# Angular filter of a round collimator cell

A round collimator cell with fully sticking walls passes atoms whose straight paths reach the exit without meeting the wall, and captures the others. For a cell of length $L$ and open diameter $d$, with $A=L/d$, this page derives two results. The fraction passed at polar angle $\theta$ is

$$
P(u)=\frac{2}{\pi}\left[\arccos u-u\sqrt{1-u^2}\right],\qquad u=A\tan\theta\le 1,
$$

with $P=0$ for $u>1$. The fraction passed out of a cosine flux is

$$
T(A)=\left(\sqrt{1+A^2}-A\right)^2 .
$$

Both fractions refer to atoms that enter the open bore. Atoms that land on the faces between the bores are not counted in them.

## Premises and conventions

1. The bore is a straight circular cylinder. The angle $\theta$ is measured from its axis, and $0\le\theta<\pi/2$.
2. Atoms are points that fly in straight lines, without collisions.
3. An atom that meets a wall stays there, and no atom is released from a wall.
4. For each direction of flight, the incident flux is uniform over the entrance. $\Phi$ is the number of atoms per area and time that cross the entrance plane.
5. The flux has a cosine distribution: the number per area, time and solid angle is $(\Phi/\pi)\cos\theta$, independent of azimuth.

Premises 1 to 4 are used for $P$. Premise 5 enters with $T$.

## Step 1: from flight paths to two overlapping disks

Let $D$ be the entrance disk, of radius $R=d/2$, and let an atom enter at the point $\mathbf r$ of $D$. Let $\mathbf e$ be the unit vector along the lateral part of its direction. At depth $z$ its lateral position is

$$
\mathbf r+z\tan\theta\,\mathbf e .
$$

The atom passes if this position stays inside $D$ for all $z$ from $0$ to $L$. A disk is convex, so a straight segment whose two ends lie in $D$ lies in $D$ as a whole. The condition therefore reduces to the end point:

$$
\mathbf r+\mathbf s\in D,\qquad \mathbf s=L\tan\theta\,\mathbf e .
$$

The entry points that satisfy it form the overlap of $D$ with a copy of $D$ shifted by $-\mathbf s$. Since the entry points for each direction are uniformly distributed, $P$ is the area of this overlap divided by $\pi R^2$. The azimuth turns the direction of the shift and leaves the area unchanged.

## Step 2: the overlap area

The two disks have radius $R$ and centres a distance $s=L\tan\theta$ apart. In units of the diameter this distance is

$$
\frac{s}{d}=\frac{L\tan\theta}{d}=A\tan\theta=u .
$$

For $u>1$ the disks do not meet, so $P=0$. For $u\le1$ the common chord lies midway between the centres, at distance $uR$ from each. It cuts the overlap into two equal circular segments.

Seen from the centre of its circle, each segment has the half-angle $\beta=\arccos u$. Its area is that of the sector, $R^2\beta$, minus that of the triangle, $R^2\sin\beta\cos\beta$. Two segments give

$$
2R^2\left[\arccos u-u\sqrt{1-u^2}\right].
$$

Division by $\pi R^2$ gives the stated $P(u)$. It equals 1 at $u=0$ and 0 at $u=1$. The cutoff angle of the cell follows from $u=1$:

$$
\theta_c=\arctan(1/A).
$$

## Step 3: the average over the cosine flux

The solid angle between $\theta$ and $\theta+d\theta$ is $2\pi\sin\theta\,d\theta$. Multiplied by $\cos\theta/\pi$, it gives the share of the entering atoms in this interval, $2\sin\theta\cos\theta\,d\theta=d(\sin^2\theta)$. These shares add up to 1 over the hemisphere. Hence

$$
T(A)=\int_0^{\theta_c}P(A\tan\theta)\,d(\sin^2\theta).
$$

With $\tan\theta=u/A$,

$$
\sin^2\theta=\frac{\tan^2\theta}{1+\tan^2\theta}=\frac{u^2}{A^2+u^2}.
$$

Integrate by parts. The boundary term vanishes, because $\sin^2\theta=0$ at $u=0$ and $P=0$ at $u=1$:

$$
T(A)=-\int_0^1\frac{u^2}{A^2+u^2}\,P'(u)\,du .
$$

The derivative is

$$
P'(u)=\frac{2}{\pi}\left[-\frac{1}{\sqrt{1-u^2}}-\sqrt{1-u^2}+\frac{u^2}{\sqrt{1-u^2}}\right]
=-\frac{4}{\pi}\sqrt{1-u^2},
$$

since the first and third terms combine to $-\sqrt{1-u^2}$. Therefore

$$
T(A)=\frac{4}{\pi}\int_0^1\frac{u^2\sqrt{1-u^2}}{A^2+u^2}\,du .
$$

## Step 4: the integral

Write $u^2/(A^2+u^2)=1-A^2/(A^2+u^2)$. The first part contains a quarter of the unit disk, $\int_0^1\sqrt{1-u^2}\,du=\pi/4$, so

$$
T(A)=1-\frac{4}{\pi}\,A^2J,\qquad J=\int_0^1\frac{\sqrt{1-u^2}}{A^2+u^2}\,du .
$$

Substitute $u=\sin\varphi$ and use $\cos^2\varphi=(1+A^2)-(A^2+\sin^2\varphi)$:

$$
J=\int_0^{\pi/2}\frac{\cos^2\varphi}{A^2+\sin^2\varphi}\,d\varphi
=(1+A^2)\int_0^{\pi/2}\frac{d\varphi}{A^2+\sin^2\varphi}-\frac{\pi}{2}.
$$

With $t=\tan\varphi$, $\sin^2\varphi=t^2/(1+t^2)$ and $d\varphi=dt/(1+t^2)$, the remaining integral becomes

$$
\int_0^\infty\frac{dt}{A^2+(1+A^2)t^2}=\frac{\pi}{2}\,\frac{1}{A\sqrt{1+A^2}} .
$$

Hence

$$
J=\frac{\pi}{2}\left[\frac{\sqrt{1+A^2}}{A}-1\right],
$$

and

$$
T(A)=(1+A^2)-2\sqrt{1+A^2}\,A+A^2=\left(\sqrt{1+A^2}-A\right)^2 .
$$

The last equality follows by expanding the square.

## Step 5: how transmission responds to narrowing

Since $(\sqrt{1+A^2}-A)(\sqrt{1+A^2}+A)=1$, two equivalent forms are

$$
T(A)=\frac{1}{\left(\sqrt{1+A^2}+A\right)^2}=\left(e^{-\operatorname{arsinh}A}\right)^2 .
$$

They show that $T\to1$ for $A\to0$, that $T$ falls steadily with $A$, and that $A^2T\to1/4$ for $A\to\infty$. The logarithmic slope is

$$
\frac{d\ln T}{d\ln A}=-2\,\frac{A}{\sqrt{1+A^2}} .
$$

A narrower bore also admits fewer atoms. The number leaving one cell per time is

$$
N=\frac{\pi d^2}{4}\,\Phi\,T(L/d)=\frac{\pi\Phi}{4}\left(\sqrt{L^2+d^2}-L\right)^2 .
$$

If the bore narrows at fixed $L$ and fixed $\Phi$, then $d\propto1/A$, and the ratio of the numbers after (index 1) and before (index 0) is

$$
\frac{N_1}{N_0}=\left(\frac{A_0}{A_1}\right)^2\frac{T(A_1)}{T(A_0)} .
$$

Along the axis $P=1$ for every $A$. The forward intensity of a cell thus falls by the area factor $(A_0/A_1)^2$ alone, while the total number falls by the further factor $T(A_1)/T(A_0)$. The emerging beam is narrower.

**Shape of the deposit.** The fraction of atoms that reach depth $z$ is $T(z/d)$, because the part of the bore above $z$ is itself a cell of length $z$. The loss between $z$ and $z+dz$ lands on the wall area $\pi d\,dz$. With $a=z/d$ the flux onto the wall is

$$
\Phi_w=\frac{\Phi d}{4}\left(-\frac{dT}{dz}\right)=\frac{\Phi\,T(a)}{2\sqrt{1+a^2}} .
$$

It decreases with depth, so an initially cylindrical bore coats faster at its entrance. Describing a coated cell by one value of $A$ is therefore an additional premise: the coated bore is replaced by a straight cylinder of reduced diameter.

## Step 6: what the filter does for a via

Consider a straight round via with depth-to-diameter ratio $B\ge A$ in a wafer parallel to the collimator. Three more premises are needed:

- The array of equal, parallel cells is wide enough to supply all directions up to $\theta_c$ at the via.
- The wafer is moved so that each point averages evenly over the positions within the array.
- The walls and bottom of the via obey the sticking and straight-flight premises, and its mouth stays open.

Let $\eta$ be the open area of the array divided by its total area. After averaging, the flux per solid angle at the wafer is $\eta(\Phi/\pi)\cos\theta\,P(A\tan\theta)$. Integration over directions gives the flux on the flat field around the via, $\eta\Phi T(A)$.

The via is itself a round cell. Of the atoms entering it at angle $\theta$, the fraction $P(B\tan\theta)$ reaches the bottom directly. Mouth and bottom have equal areas, so the mean bottom flux divided by the field flux is

$$
C=\frac{1}{T(A)}\int_0^{\arctan(1/B)}P(A\tan\theta)\,P(B\tan\theta)\,2\sin\theta\cos\theta\,d\theta .
$$

The upper limit is the cutoff of the via, which is the smaller of the two cutoffs for $B\ge A$. With $v=B\tan\theta$ this becomes

$$
C=\frac{1}{T(A)}\int_0^1\frac{2B^2v}{(B^2+v^2)^2}\,P\!\left(\frac{Av}{B}\right)P(v)\,dv .
$$

For equal atomic density in the film, $C$ is the bottom coverage: mean bottom thickness divided by field thickness, at the start of filling. Without a collimator $P(Av/B)$ and $T(A)$ are both replaced by 1, and $C$ reduces to $T(B)$.

## Numerical illustration: Ta through narrowing cells

Ta is deposited through cells whose ratio rises from $A_0$ = 1 to $A_1$ = 1.3 as Ta builds up on their walls. The length and the incident flux stay fixed, and the coated bore is treated as a straight cylinder. Full sticking of Ta is a model assumption. Atomic mass and speed do not appear in the formulas, so the numbers below follow from geometry and the stated premises. The via has an assumed depth-to-diameter ratio $B$ = 2.

The diameter shrinks by the factor $A_0/A_1$ = 0.769. This corresponds to an equivalent wall deposit of thickness

$$
\frac{d_0-d_1}{2}=\frac{d_0}{2}\left(1-\frac{A_0}{A_1}\right),
$$

which is 0.115 of the initial diameter. For the initial clean bore, the wall flux at the entrance is 8.24 times that at the exit, from $\sqrt{1+A_0^2}/T(A_0)$. The equivalent thickness thus stands for a deposit that is uneven along the bore.

| Quantity | Initial cell | Narrowed cell |
|---|---:|---:|
| Ratio $A$ | 1 | 1.3 |
| Cutoff angle $\theta_c$ in degrees | 45 | 37.6 |
| Transmission $T$ per entering atom | 0.172 | 0.116 |
| Open area relative to start | 1 | 0.592 |
| Atoms delivered relative to start | 1 | 0.399 |
| Bottom coverage $C$ of the via | 0.236 | 0.313 |

The transmission per entering atom falls to 0.674 of its initial value. Together with the smaller open area, this lowers the deposition rate on the field to 0.399 of the initial rate. The time for a given field thickness therefore grows by the factor 2.51.

The bottom coverage rises from 0.236 to 0.313, compared with $T(B)$ = 0.0557 for the same via without a collimator. The rate at the bottom is proportional to the product of field rate and coverage, and it falls to 0.528 of its initial value. In this model the narrowed cells give a larger bottom thickness for the same field thickness, but a smaller one for the same deposition time.

The plot below shows the bottom coverage and the deposition rates on the field and at the via bottom, each relative to its value for the initial cell, as $A_1$ rises at fixed $A_0$ = 1 and $B$ = 2. The coverage increases throughout, while both rates fall, the bottom rate less steeply than the field rate.

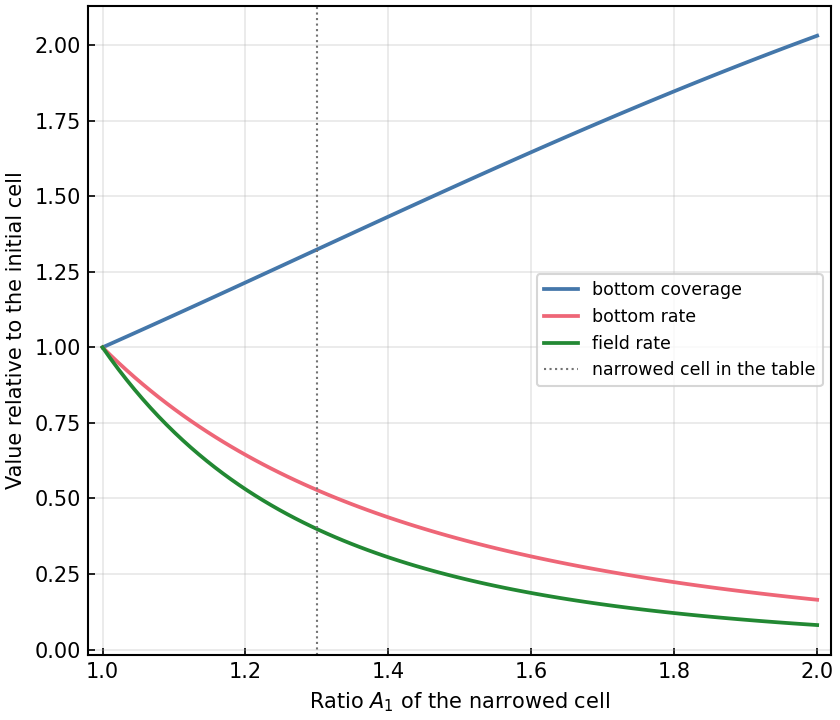

